\section*{Dissolution time of a bubble in degassed immersion water}

A gas bubble of initial radius $R_0$ is carried by the immersion liquid towards the exposure field. The liquid holds less gas than it would in equilibrium with the bubble, so gas diffuses outwards and the bubble shrinks. We derive the time at which the radius reaches zero, and the condition that the bubble still exists on arrival.

\subsection*{Premises and conventions}

Concentrations are numbers of molecules per volume: $n$ in the gas, $c$ in the liquid. The distance from the bubble centre is $r$, the radius is $R(t)$ with $R(0)=R_0$, and a dot denotes $d/dt$.

\begin{enumerate}
\item[P1.] \emph{Geometry.} The bubble is a sphere in an unbounded, incompressible liquid. Its centre is at rest relative to the distant liquid. Gravity and shear are absent, and all fields are spherically symmetric.

\item[P2.] \emph{Gas.} The bubble contains a single ideal gas at a uniform, constant temperature $T$, so $n=p/(k_BT)$. The liquid does not evaporate and holds no other gas. Dissolved gas adds no volume to the liquid.

\item[P3.] \emph{Pressure.} Inertial and viscous stresses are omitted. With a constant ambient pressure $p_0$ and surface tension $\sigma$, the Young--Laplace law gives $p=p_0+2\sigma/R$. We set $\sigma=0$ until surface tension is restored in its own section; then $n=n_0=p_0/(k_BT)$.

\item[P4.] \emph{Wall.} The liquid at the wall is in equilibrium with the gas and obeys Henry's law with a constant coefficient $H$:
\begin{equation}\label{eq:henry}
c(R,t)=Hp=Kn,\qquad K=Hk_BT .
\end{equation}
Thus $K$ is the dimensionless ratio of the concentration in the liquid to that in the gas.

\item[P5.] \emph{Transport.} Relative to the liquid, the outward flux of dissolved gas is $-D\,\partial c/\partial r$ (Fick's law), with constant $D$.

\item[P6.] \emph{Degassing.} At $t=0$ throughout the liquid, and at later times far from the bubble, the concentration is
\begin{equation}\label{eq:cinf}
c_\infty=fKn_0,\qquad 0\le f<1 .
\end{equation}
The saturation fraction $f$ refers to saturation at the pressure $p_0$. Gas-free liquid has $f=0$.

\item[P7.] \emph{Small parameter.} The concentration difference across the liquid is small compared with the gas concentration:
\begin{equation}\label{eq:eps}
\varepsilon\equiv\frac{Kn_0-c_\infty}{n_0}=K(1-f)\ll1 .
\end{equation}
\end{enumerate}

\subsection*{Equations of the moving wall}

No solvent crosses the wall (P2), so the liquid there moves with velocity $\dot R$. Incompressibility makes $r^2u$ independent of $r$, where $u$ is the radial velocity. Hence $u=R^2\dot R/r^2$. Conservation of dissolved gas, with P5, reads
\begin{equation}\label{eq:transport}
\frac{\partial c}{\partial t}+\frac{R^2\dot R}{r^2}\frac{\partial c}{\partial r}
=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial c}{\partial r}\right),\qquad r>R .
\end{equation}

The bubble holds $N=\frac{4\pi}{3}R^3n$ molecules. Wall and adjacent liquid move together, so the flux through the wall is the diffusive flux. Multiplying it by the wall area gives the rate of loss, that is,
\begin{equation}\label{eq:balance}
\dot N=4\pi R^2D\left.\frac{\partial c}{\partial r}\right|_{r=R}.
\end{equation}

Define the reduced concentration
\begin{equation}\label{eq:theta}
\theta=\frac{c-c_\infty}{\varepsilon n_0}.
\end{equation}
By \eqref{eq:henry} and \eqref{eq:eps}, $\theta=1$ at the wall. By P6, $\theta=0$ at infinity and at $t=0$. Equation \eqref{eq:transport} is linear and contains derivatives of $c$ alone, so $\theta$ obeys it too. At constant $n=n_0$ we have $\dot N=4\pi R^2n_0\dot R$, and \eqref{eq:balance} becomes
\begin{equation}\label{eq:wall}
\dot R=D\varepsilon\left.\frac{\partial\theta}{\partial r}\right|_{r=R}.
\end{equation}
The density $n_0$ has cancelled. Solubility and degassing enter through the single number $\varepsilon$.

\subsection*{Two time scales}

Diffusion over the distance $R_0$ takes a time of order $t_D=R_0^2/D$. With a gradient of order $1/R_0$, equation \eqref{eq:wall} moves the wall by $R_0$ in a time of order $t_D/\varepsilon$. Accordingly define
\begin{equation}\label{eq:scales}
\tau=\frac{R_0^2}{2D\varepsilon},\qquad
s=\frac{t}{\tau},\qquad x=\frac{r}{R_0},\qquad a=\frac{R}{R_0}.
\end{equation}
Multiply \eqref{eq:transport} by $R_0^2/D$ and use $R_0^2/(D\tau)=2\varepsilon$:
\begin{equation}\label{eq:scaled}
2\varepsilon\left(\frac{\partial\theta}{\partial s}
+\frac{a^2}{x^2}\frac{da}{ds}\frac{\partial\theta}{\partial x}\right)
=\frac{1}{x^2}\frac{\partial}{\partial x}\left(x^2\frac{\partial\theta}{\partial x}\right).
\end{equation}
Multiply \eqref{eq:wall} by $\tau/R_0$:
\begin{equation}\label{eq:scaledwall}
\frac{da}{ds}=\frac12\left.\frac{\partial\theta}{\partial x}\right|_{x=a}.
\end{equation}
The time derivative and the advection term in \eqref{eq:scaled} both carry the factor $2\varepsilon=t_D/\tau$. Premise P7 therefore says that the wall moves slowly compared with diffusion.

\subsection*{Quasi-static solution}

At leading order in $\varepsilon$, drop the left side of \eqref{eq:scaled}. Then $x^2\,\partial\theta/\partial x$ is independent of $x$, and $\theta$ is a constant plus a multiple of $1/x$. The condition at infinity removes the constant. The condition at the wall fixes the multiple:
\begin{equation}\label{eq:profile}
\theta=\frac{a}{x},\qquad
\left.\frac{\partial\theta}{\partial x}\right|_{x=a}=-\frac1a .
\end{equation}
Insert this in \eqref{eq:scaledwall}:
\begin{equation}\label{eq:ode}
\frac{da}{ds}=-\frac{1}{2a},\qquad\text{so}\qquad \frac{d(a^2)}{ds}=-1 .
\end{equation}
With $a(0)=1$ the integral is $a^2=1-s$. In the original variables,
\begin{equation}\label{eq:radius}
R(t)=R_0\sqrt{1-t/\tau},\qquad R^2=R_0^2-2DK(1-f)\,t .
\end{equation}
The radius vanishes at $s=1$. The dissolution time is therefore
\begin{equation}\label{eq:result}
\boxed{\;\tau=\frac{R_0^2}{2DK(1-f)}\;}
\end{equation}
under P1--P7 with $\sigma=0$, at leading order in $\varepsilon$.

As a check, count the molecules. By \eqref{eq:balance}, \eqref{eq:theta} and \eqref{eq:profile}, the loss rate is $4\pi D\varepsilon n_0R$. Its integral over the lifetime is
\begin{equation}\label{eq:count}
4\pi D\varepsilon n_0R_0\int_0^\tau\sqrt{1-t/\tau}\,dt
=\frac{8\pi}{3}D\varepsilon n_0R_0\tau=\frac{4\pi}{3}R_0^3n_0 ,
\end{equation}
which is the initial content of the bubble.

Three consequences follow from \eqref{eq:radius} and \eqref{eq:result}.
\begin{itemize}
\item The surface area falls linearly in time. Halving $R_0$ divides the lifetime by four.
\item At fixed $D$, $K$ and $f$, the lifetime is independent of $p_0$: the gas content and the loss rate are both proportional to $n_0$.
\item Degassing acts through the factor $1/(1-f)$. The lifetime is smallest at $f=0$, where it is $R_0^2/(2DK)$, and is twice that at $f=1/2$.
\end{itemize}

\subsection*{First correction for the finite diffusion time}

At times of order $\tau$ and at a distance $r$, the time derivative in \eqref{eq:transport} is of order $\theta/\tau$ and the diffusion term is of order $D\theta/r^2$. They are comparable at
\begin{equation}\label{eq:ell}
\ell=\sqrt{D\tau}=\frac{R_0}{\sqrt{2\varepsilon}} .
\end{equation}
At these times, the profile \eqref{eq:profile} thus applies for $r\ll\ell$. We match this near zone to a far zone $r\sim\ell$, keeping the first order in $R_0/\ell=\sqrt{2\varepsilon}$.

\emph{Near zone.} The left side of \eqref{eq:scaled} is of order $\varepsilon$ and is still dropped. The additive constant is now left to the matching:
\begin{equation}\label{eq:near}
\theta=\frac{A(t)}{r}+B(t),\qquad A=R\,(1-B).
\end{equation}
The second relation is the wall condition. The wall gradient is $-A/R^2=-(1-B)/R$, so \eqref{eq:wall} gives
\begin{equation}\label{eq:wallB}
R\dot R=-D\varepsilon\,(1-B).
\end{equation}

\emph{Far zone.} The ratio of advection to the time derivative is of order $(R_0/\ell)^3$, so advection is dropped. On the scale $\ell$ the bubble is a point source. The function $w=r\theta$ then obeys
\begin{equation}\label{eq:far}
\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial r^2},\qquad
w(0,t)=A(t),\qquad w(r,0)=0 .
\end{equation}
Denote the Laplace transform in time by a tilde and its variable by $z$. The transformed equation is $z\tilde w=D\,\partial^2\tilde w/\partial r^2$, with the decaying solution $\tilde w=\tilde A\,e^{-r\sqrt{z/D}}$. For $r\ll\ell$,
\begin{equation}\label{eq:expand}
\tilde\theta=\frac{\tilde A}{r}-\tilde A\sqrt{\frac zD}+\dots
\end{equation}

\emph{Matching.} Comparison with \eqref{eq:near} gives $\tilde B=-\tilde A\sqrt{z/D}$, or $\tilde B/z=-\tilde A/\sqrt{Dz}$. Division by $z$ is integration in time, and $1/\sqrt z$ is the transform of $1/\sqrt{\pi t}$. By the convolution theorem,
\begin{equation}\label{eq:memory}
\int_0^tB\,dt'=-\frac{1}{\sqrt{\pi D}}\int_0^t\frac{A(t')\,dt'}{\sqrt{t-t'}} .
\end{equation}
Integrate \eqref{eq:wallB} from $0$ to $t$ and insert \eqref{eq:memory}:
\begin{equation}\label{eq:integrated}
\frac{R_0^2-R^2}{2D\varepsilon}
=t+\frac{1}{\sqrt{\pi D}}\int_0^t\frac{A(t')\,dt'}{\sqrt{t-t'}} .
\end{equation}

At the corrected dissolution time $t_1$ the left side equals $\tau$. The last term is of relative order $R_0/\ell$, so the leading-order values may be used in it: $t=\tau$ and $A=R_0\sqrt{1-t'/\tau}$. The integrand is then the constant $R_0/\sqrt\tau$, and the integral is $R_0\sqrt\tau$. Hence, to first order in $\sqrt\varepsilon$,
\begin{equation}\label{eq:t1}
t_1=\tau-R_0\sqrt{\frac{\tau}{\pi D}}=\tau\,(1-\delta_1),\qquad
\delta_1=\sqrt{\frac{2\varepsilon}{\pi}} .
\end{equation}
This correction shortens the lifetime by a fraction that is independent of $R_0$.

\subsection*{Correction for surface tension}

Return to the quasi-static profile and let $\sigma>0$. Define $R_c=2\sigma/p_0$. By P2 and P3,
\begin{equation}\label{eq:laplace}
n=n_0\left(1+\frac{R_c}{R}\right),\qquad
N=\frac{4\pi}{3}n_0\left(R^3+R_cR^2\right).
\end{equation}
The wall concentration is $Kn$, so the quasi-static profile is $c-c_\infty=(Kn-c_\infty)R/r$. The balance \eqref{eq:balance} becomes
\begin{equation}\label{eq:balancesigma}
4\pi n_0\left(R^2+\tfrac23R_cR\right)\dot R
=-4\pi RDKn_0\left(1-f+\frac{R_c}{R}\right).
\end{equation}
Solve for the wall velocity:
\begin{equation}\label{eq:ratesigma}
\frac{R\dot R}{D}=-K\,\frac{(1-f)R+R_c}{R+\tfrac23R_c}.
\end{equation}
The magnitude of the left side is the ratio of the diffusion time $R^2/D$ to the wall time $R/|\dot R|$. The fraction on the right is below $3/2$ for every $R>0$, because $(1-f)R<\frac32R$. In this section we therefore take $K\ll1$ as the premise that keeps the wall slow.

Define
\begin{equation}\label{eq:beta}
\beta=\frac{R_c}{(1-f)R_0}=\frac{2\sigma}{(1-f)\,p_0R_0}.
\end{equation}
Separate the variables in \eqref{eq:ratesigma}, set $R=R_0a$, and integrate over the whole collapse. The lifetime $t_\sigma$ is given by
\begin{equation}\label{eq:integralsigma}
\frac{t_\sigma}{\tau}
=2\int_0^1\frac{a\left[a+\tfrac23(1-f)\beta\right]}{a+\beta}\,da
=2\int_0^1\left[a-\frac{\beta(1+2f)}{3}\,\frac{a}{a+\beta}\right]da .
\end{equation}
Writing $a/(a+\beta)=1-\beta/(a+\beta)$ makes the integral elementary:
\begin{equation}\label{eq:tsigma}
t_\sigma=\tau\,(1-\delta_\sigma),\qquad
\delta_\sigma=\frac{2\beta}{3}(1+2f)\left[1-\beta\ln\left(1+\frac1\beta\right)\right].
\end{equation}
The square bracket equals $\int_0^1a\,da/(a+\beta)$ and so lies between $0$ and $1$. Since $1+2f<3$, it follows that $0<\delta_\sigma<2\beta$. Surface tension shortens the lifetime, and \eqref{eq:result} is recovered when
\begin{equation}\label{eq:condition}
\frac{2\sigma}{R_0}\ll(1-f)\,p_0 .
\end{equation}

\subsection*{Survival to the exposure field}

Let the liquid move uniformly at speed $U$ and carry the bubble with it. In the frame of the liquid P1 holds, and the results above apply. Let the bubble start a distance $L$ upstream of the exposure field, so that its transit time is $t_{\mathrm{tr}}=L/U$. By \eqref{eq:result}, it reaches the field if $\tau>t_{\mathrm{tr}}$, that is, if
\begin{equation}\label{eq:critical}
R_0>R_*=\sqrt{2DK(1-f)\,\frac LU}.
\end{equation}
A smaller bubble dissolves on the way. The corrections \eqref{eq:t1} and \eqref{eq:tsigma} each shorten the lifetime, so $R_0<R_*$ remains sufficient for dissolution when either is included.

\subsection*{Numerical illustration}

Take a bubble of radius $R_0=$ 15 $\mu$m in gas-free liquid, $f=$ 0. Hydrogen in water is represented by a model system with the following assumed parameters:
\begin{itemize}
\item diffusion coefficient $D=$ 4500 $\mu$m$^2$/s and concentration ratio $K=$ 0.02;
\item surface tension $\sigma=$ 0.07 N/m and ambient pressure $p_0=$ 100 kPa;
\item flow speed $U=$ 0.1 m/s and upstream distance $L=$ 20 mm.
\end{itemize}
The results below belong to this model.

Here $\varepsilon=$ 0.02, the diffusion time is $t_D=$ 0.050 s, and the far zone has the scale $\ell=$ 75 $\mu$m. Equation \eqref{eq:result} gives the dissolution time
\begin{center}
$\tau=$ 1.25 s.
\end{center}

The finite diffusion time, by \eqref{eq:t1}, shortens this by 11\,\% to $t_1=$ 1.11 s. For surface tension, $R_c=$ 1.4 $\mu$m and $\beta=$ 0.093. Taken separately, by \eqref{eq:tsigma}, it shortens $\tau$ by 4.8\,\% to $t_\sigma=$ 1.19 s.

The transit time is $t_{\mathrm{tr}}=$ 0.20 s, and \eqref{eq:critical} gives $R_*=$ 6.0 $\mu$m, less than half of $R_0$. Each of $\tau$, $t_1$ and $t_\sigma$ exceeds five transit times. The model bubble therefore reaches the exposure field although the liquid is gas-free. By \eqref{eq:result}, dissolving it on the way requires a flow speed below $L/\tau=$ 16 mm/s.

The dissolution time is plotted against the initial radius $R_0$, at leading order and with each correction taken separately, for $f=$ 0 and the assumed $D$, $K$, $\sigma$ and $p_0$. The leading-order time $\tau$ grows as $R_0^2$ and crosses the transit time of 0.20 s at $R_*=$ 6.0 $\mu$m; bubbles whose lifetime lies above the horizontal line reach the exposure field. Both $t_1$ and $t_\sigma$ lie below $\tau$, but they move the crossing to only slightly larger radii.

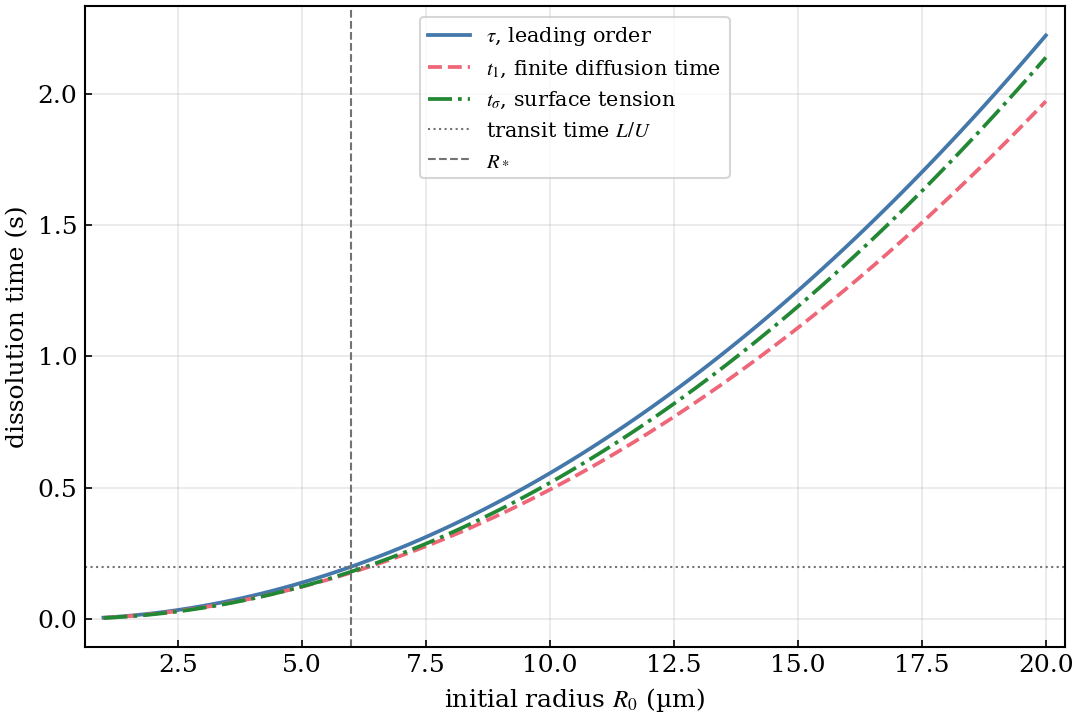

